# Naimark dilation of a finite POVM

## Statement

Let $\mathcal H$ be a complex Hilbert space of finite dimension $d$, with an inner product antilinear in its first argument. A finite positive operator-valued measure (POVM) is a list of operators $E_1,\dots,E_n$ on $\mathcal H$, called effects, with

$$E_k\ge 0,\qquad \sum_{k=1}^n E_k=I. \tag{1}$$

By the Born rule, outcome $k$ has probability $\operatorname{tr}(\rho E_k)$ in the state $\rho$. Write $r_k=\operatorname{rank}E_k$ and $N=\sum_k r_k$.

A **dilation** consists of a finite-dimensional Hilbert space $\mathcal K$, mutually orthogonal projectors $P_1,\dots,P_n$ that sum to the identity on $\mathcal K$, and a linear map $V:\mathcal H\to\mathcal K$ with

$$V^\dagger V=I,\qquad V^\dagger P_kV=E_k. \tag{2}$$

It is **minimal** if the vectors $P_kV\psi$, for all $k$ and all $\psi\in\mathcal H$, span $\mathcal K$. Two dilations $(\mathcal K,V,P_k)$ and $(\mathcal K',V',P'_k)$ are **equivalent** if a unitary $W:\mathcal K\to\mathcal K'$ satisfies $WV=V'$ and $WP_k=P'_kW$.

**Theorem (Naimark).** Every finite POVM has the following properties.

**(a) Existence.** With an orthonormal basis $|1\rangle,\dots,|n\rangle$ of $\mathbb C^n$, a dilation on $\mathcal H\otimes\mathbb C^n$ is given by

$$V\psi=\sum_k\sqrt{E_k}\,\psi\otimes|k\rangle,\qquad P_k=I\otimes|k\rangle\langle k|. \tag{3}$$

**(b) Dimension.** A minimal dilation exists. Every dilation has dimension at least $N=\sum_k\operatorname{rank}E_k$, with equality if and only if it is minimal. For $n$ effects of rank one, the minimal dimension is $n$.

**(c) Uniqueness.** Any two minimal dilations are equivalent.

From (2) and the cyclic property of the trace, $\operatorname{tr}(\rho E_k)=\operatorname{tr}(V\rho V^\dagger P_k)$. The POVM therefore has the statistics of a projective measurement on the embedded state $V\rho V^\dagger$.

## First derivation: square roots and polar decomposition

This route builds a dilation of dimension $nd$ and then removes the part that the embedded states do not reach.

**1. Square roots.** By the spectral theorem, each $E_k$ has an orthonormal eigenbasis with non-negative eigenvalues. Replacing each eigenvalue by its non-negative root defines the Hermitian operator $\sqrt{E_k}$. It has the same kernel and the same range as $E_k$.

**2. The isometry.** The operators $P_k$ in (3) are mutually orthogonal projectors that sum to the identity, because the $|k\rangle$ form an orthonormal basis. For any $\phi,\psi\in\mathcal H$,

$$\langle V\phi,P_kV\psi\rangle=\sum_{j,l}\langle\sqrt{E_j}\,\phi,\sqrt{E_l}\,\psi\rangle\,\langle j|k\rangle\langle k|l\rangle=\langle\phi,E_k\psi\rangle .$$

Hence $V^\dagger P_kV=E_k$. Summing over $k$ and using (1) gives $V^\dagger V=I$. This proves (a).

**3. Restriction.** The vectors $P_kV\psi=\sqrt{E_k}\,\psi\otimes|k\rangle$ span the subspace

$$\mathcal K_0=\bigoplus_k\,(\operatorname{ran}E_k)\otimes|k\rangle,\qquad \dim\mathcal K_0=N. \tag{4}$$

This subspace contains the range of $V$ and is mapped into itself by every $P_k$. Restricting the projectors to $\mathcal K_0$ thus preserves (2) and yields a minimal dilation.

**4. The lower bound.** Let $(\mathcal K',V',P'_k)$ be any dilation and put $A_k=P'_kV'$. Then $A_k^\dagger A_k=E_k$, so

$$\|A_k\psi\|=\|\sqrt{E_k}\,\psi\|. \tag{5}$$

Thus $A_k$ has the kernel of $E_k$ and has rank $r_k$. The ranges of the $A_k$ lie in the mutually orthogonal ranges of the $P'_k$, so together they span a subspace of dimension $N$. It follows that $\dim\mathcal K'\ge N$. Equality means that this subspace is all of $\mathcal K'$, which is the definition of minimality. This proves (b).

**5. Uniqueness.** By (5), the rule $W_k\sqrt{E_k}\,\psi=A_k\psi$ defines an isometry $W_k$ from $\operatorname{ran}E_k$ onto $\operatorname{ran}A_k$. This is the polar decomposition of $A_k$. Define $W$ on $\mathcal K_0$ by

$$W\sum_k\phi_k\otimes|k\rangle=\sum_kW_k\phi_k,\qquad \phi_k\in\operatorname{ran}E_k .$$

The terms on the right are mutually orthogonal, so $W$ is an isometry. It satisfies $WV\psi=\sum_kP'_kV'\psi=V'\psi$, and $P'_jW_k=\delta_{jk}W_k$ gives $WP_k=P'_kW$. If the primed dilation is minimal, $W$ is onto and hence unitary. Every minimal dilation is then equivalent to the one on $\mathcal K_0$, which proves (c).

## Second derivation: quotient by a positive form

This route builds the minimal space directly, using the effects to define its inner product. It takes no result from the first derivation.

**1. The form.** Let $X$ be the vector space of lists $x=(x_1,\dots,x_n)$ with $x_k\in\mathcal H$. It has dimension $nd$. Define

$$g(x,y)=\sum_k\langle x_k,E_ky_k\rangle. \tag{6}$$

By (1) this form is Hermitian and positive semidefinite, so it obeys the Cauchy–Schwarz inequality $|g(y,x)|^2\le g(y,y)\,g(x,x)$.

**2. The null space.** Let $Z$ be the set of lists with $g(x,x)=0$. By the inequality, $x\in Z$ is equivalent to $g(y,x)=0$ for all $y$. Taking lists $y$ with a single non-zero entry shows that this is equivalent to $E_kx_k=0$ for every $k$. Hence $Z=\bigoplus_k\ker E_k$.

On the quotient $\hat{\mathcal K}=X/Z$, with classes $[x]$, the rule $\langle[x],[y]\rangle=g(x,y)$ is well defined and positive definite. The rank–nullity theorem gives

$$\dim\hat{\mathcal K}=nd-\sum_k(d-r_k)=N. \tag{7}$$

**3. The projectors.** Let $Q_k$ keep the $k$th entry of a list and set the others to zero. It maps $Z$ into itself, so $\hat P_k[x]=[Q_kx]$ is well defined. The relations $Q_jQ_k=\delta_{jk}Q_k$ and $\sum_kQ_k=I_X$ pass to the quotient. Moreover,

$$g(x,Q_ky)=\langle x_k,E_ky_k\rangle=g(Q_kx,y),$$

so each $\hat P_k$ is Hermitian. The $\hat P_k$ are therefore mutually orthogonal projectors that sum to the identity.

**4. The embedding.** Send a vector to the class of the constant list, $\hat V\psi=[(\psi,\dots,\psi)]$. Then (6) gives

$$\langle\hat V\phi,\hat P_k\hat V\psi\rangle=\langle\phi,E_k\psi\rangle,\qquad \langle\hat V\phi,\hat V\psi\rangle=\sum_k\langle\phi,E_k\psi\rangle=\langle\phi,\psi\rangle .$$

These are the conditions (2). Every class can be written as $[x]=\sum_k\hat P_k\hat Vx_k$, so this dilation is minimal.

**5. Comparison with any dilation.** Given $(\mathcal K',V',P'_k)$, define $Tx=\sum_kP'_kV'x_k$. Orthogonality of the projectors gives

$$\langle Tx,Ty\rangle=\sum_k\langle x_k,V'^\dagger P'_kV'y_k\rangle=g(x,y). \tag{8}$$

So $T$ has kernel $Z$ and induces an isometry $\hat T:\hat{\mathcal K}\to\mathcal K'$. Its image is the span of the vectors $P'_kV'\psi$. By (7), $\dim\mathcal K'\ge N$, with equality if and only if that span is $\mathcal K'$. This proves (b).

The definition of $T$ also gives $\hat T\hat V=V'$ and $\hat T\hat P_k=P'_k\hat T$. For a minimal dilation $\hat T$ is unitary, which proves (c).

**6. The tensor form.** Put $J[x]=\sum_k\sqrt{E_k}\,x_k\otimes|k\rangle$. The inner product of two such sums is $g(x,y)$, so $J$ is well defined on classes and $J^\dagger J=I$. The operators in (3) satisfy $V=J\hat V$ and $P_kJ=J\hat P_k$. Consequently

$$V^\dagger V=\hat V^\dagger\hat V=I,\qquad V^\dagger P_kV=\hat V^\dagger J^\dagger J\hat P_k\hat V=E_k,$$

which proves (a).

## What each route assumes

Both routes assume finite $d$, finite $n$ and the conditions (1). The effects need not commute or have equal ranks. The Born rule enters when (2) is read as an equality of probabilities.

| Ingredient | First route | Second route |
|---|---|---|
| Positivity of $E_k$ | gives the square roots | makes $g$ semidefinite |
| $\sum_kE_k=I$ | makes $V$ an isometry | makes constant lists keep their norm |
| Starting space | $\mathcal H\otimes\mathbb C^n$ with its given inner product | lists with an inner product built from the effects |
| Main tools | spectral theorem, polar decomposition | Cauchy–Schwarz inequality, quotient space |
| Finite dimension | allows the ranks of the $A_k$ to be added | allows the count (7) and makes $\hat{\mathcal K}$ complete |

The first route needs square roots from its first step. The second proves (b) and (c) without them and uses them in step 6 to recover formula (3).

Neither route assumes a rule for the state after the measurement. Replacing $\sqrt{E_k}$ in (3) by $U_k\sqrt{E_k}$, with any unitaries $U_k$ on $\mathcal H$, leaves (2) intact and changes the projected vector to $U_k\sqrt{E_k}\,\psi\otimes|k\rangle$. The effects therefore do not determine that state.

## Example: unambiguous discrimination in a spin-1 triplet

Model the triplet of a nitrogen-vacancy (NV) centre in diamond as an isolated spin 1, with $S_z$ eigenstates in the order $\chi_{+1},\chi_{-1},\chi_0$. Assume that any unitary on the three levels can be applied and that $S_z$ can be measured projectively. The results below are those of this model.

Let $\mathcal H$ be the span of $\chi_{+1}$ and $\chi_{-1}$. One of the two states

$$\psi_\pm=\cos\theta\,\chi_{+1}\pm\sin\theta\,\chi_{-1},\qquad 0<\theta<\pi/4,$$

is prepared, each with probability $1/2$. Their overlap is $s=\cos2\theta$. Put $t=\tan\theta$ and $q=\sqrt{1-t^2}$.

**The effects.** Outcome 1 is to identify $\psi_+$ without error, outcome 2 is to identify $\psi_-$, and outcome 3 is inconclusive. Positivity then requires $E_1\psi_-=E_2\psi_+=0$, so $E_k=\lambda_ke_ke_k^\dagger$ for $k=1,2$, with $\lambda_k\ge0$ and

$$e_1=\frac1{\sqrt2}\begin{pmatrix}t\\1\end{pmatrix},\qquad e_2=\frac1{\sqrt2}\begin{pmatrix}-t\\1\end{pmatrix}.$$

With $\lambda=(\lambda_1+\lambda_2)/2$ and $\delta=(\lambda_1-\lambda_2)/2$, condition (1) gives

$$E_3=\begin{pmatrix}1-\lambda t^2&-\delta t\\-\delta t&1-\lambda\end{pmatrix}. \tag{9}$$

Since $|e_1^\dagger\psi_+|^2=|e_2^\dagger\psi_-|^2=2\sin^2\theta=1-s$, the mean probability of success is $\lambda(1-s)$. Positivity of (9) requires $\lambda\le1$, and at $\lambda=1$ it requires $\delta=0$. The best success probability is thus $1-s$. At this optimum $E_3=e_3e_3^\dagger$ with $e_3=(q,0)^{\mathsf T}$.

**The dilation.** The three optimal effects have rank one, so $N=3$, whereas the space in (3) has dimension 6. The vectors $f_k=(e_k/\|e_k\|)\otimes|k\rangle$ form an orthonormal basis of the subspace (4), and $V\psi=\sum_k(e_k^\dagger\psi)f_k$. The second route gives the same coordinates, because the three numbers $e_k^\dagger x_k$ label the class $[x]$.

Identify $f_1,f_2,f_3$ with $\chi_{+1},\chi_{-1},\chi_0$. Then $V$ is the matrix with rows $e_k^\dagger$, and it forms the first two columns of the unitary

$$U=\begin{pmatrix}t/\sqrt2&1/\sqrt2&-q/\sqrt2\\-t/\sqrt2&1/\sqrt2&q/\sqrt2\\q&0&t\end{pmatrix}=\begin{pmatrix}1/\sqrt2&1/\sqrt2&0\\-1/\sqrt2&1/\sqrt2&0\\0&0&1\end{pmatrix}\begin{pmatrix}t&0&-q\\0&1&0\\q&0&t\end{pmatrix}.$$

Define a rotation by $\beta$ on an ordered pair of levels as the block with rows $(\cos\frac\beta2,-\sin\frac\beta2)$ and $(\sin\frac\beta2,\cos\frac\beta2)$. Then $U$ is a rotation by $\beta=2\arccos t$ on $(\chi_{+1},\chi_0)$, followed by a rotation by $-\pi/2$ on $(\chi_{+1},\chi_{-1})$. It gives

$$U\psi_+=\sqrt{1-s}\,\chi_{+1}+\sqrt s\,\chi_0,\qquad U\psi_-=-\sqrt{1-s}\,\chi_{-1}+\sqrt s\,\chi_0 .$$

A measurement of $S_z$ after $U$ therefore realises the optimal POVM, with $m=0$ as the inconclusive result.

For an overlap of 0.6, the parameters are $\theta$ = 26.6°, $t$ = 0.500 and $\beta$ = 120.0°. The outcome probabilities are:

| Prepared state | $m=+1$ | $m=-1$ | $m=0$ |
|---|---|---|---|
| $\psi_+$ | 0.400 | 0 | 0.600 |
| $\psi_-$ | 0 | 0.400 | 0.600 |

For $\delta=0$ and $0<\lambda<1$ the measurement is still unambiguous, but (9) has rank two and $N=1+1+2=4$. By part (b), this three-outcome POVM has no dilation within the three levels of the triplet.

As $\lambda$ runs from 0 to 1, with $\delta=0$ and the overlap fixed at $s$ = 0.6, the plot follows the non-zero eigenvalues of the effects, whose number is the minimal dimension $N$. The rising line counts twice, once for $E_1$ and once for $E_2$, and the two falling lines belong to $E_3$, so $N=4$ inside the interval. At the optimum $\lambda=1$ the lower eigenvalue of $E_3$ reaches zero while the upper one is still $q^2$ = 0.75, so $N$ drops to 3 and the dilation fits into the triplet.

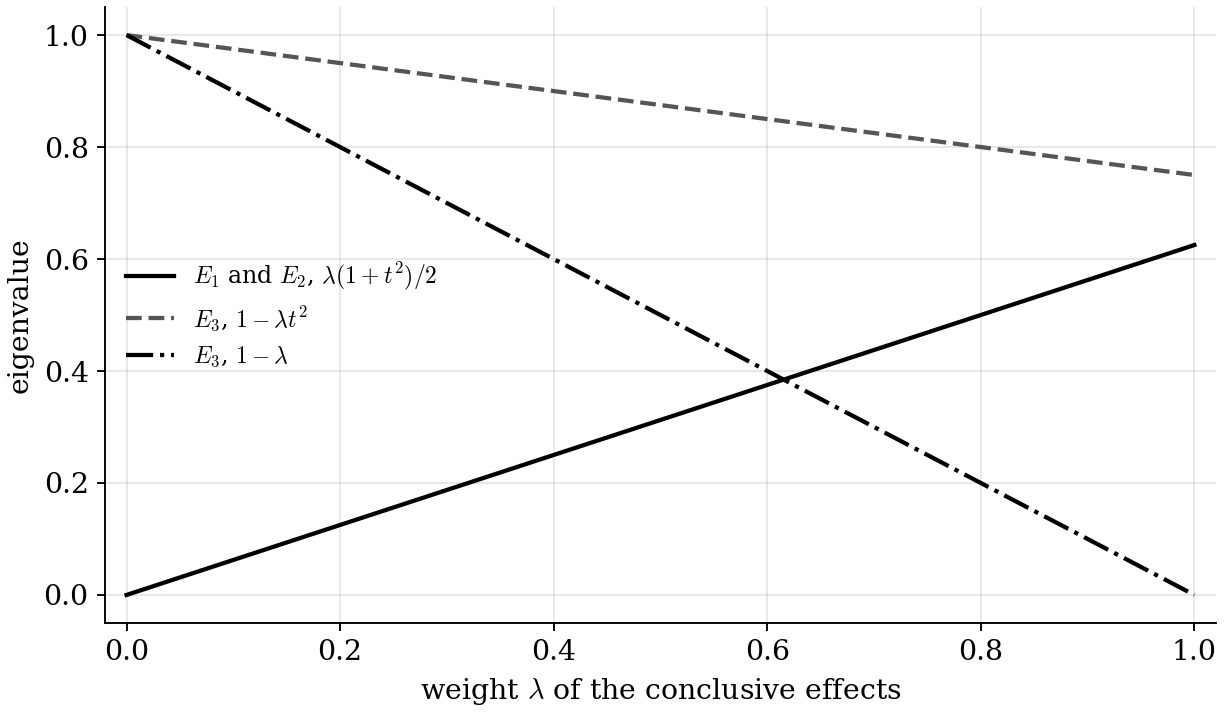

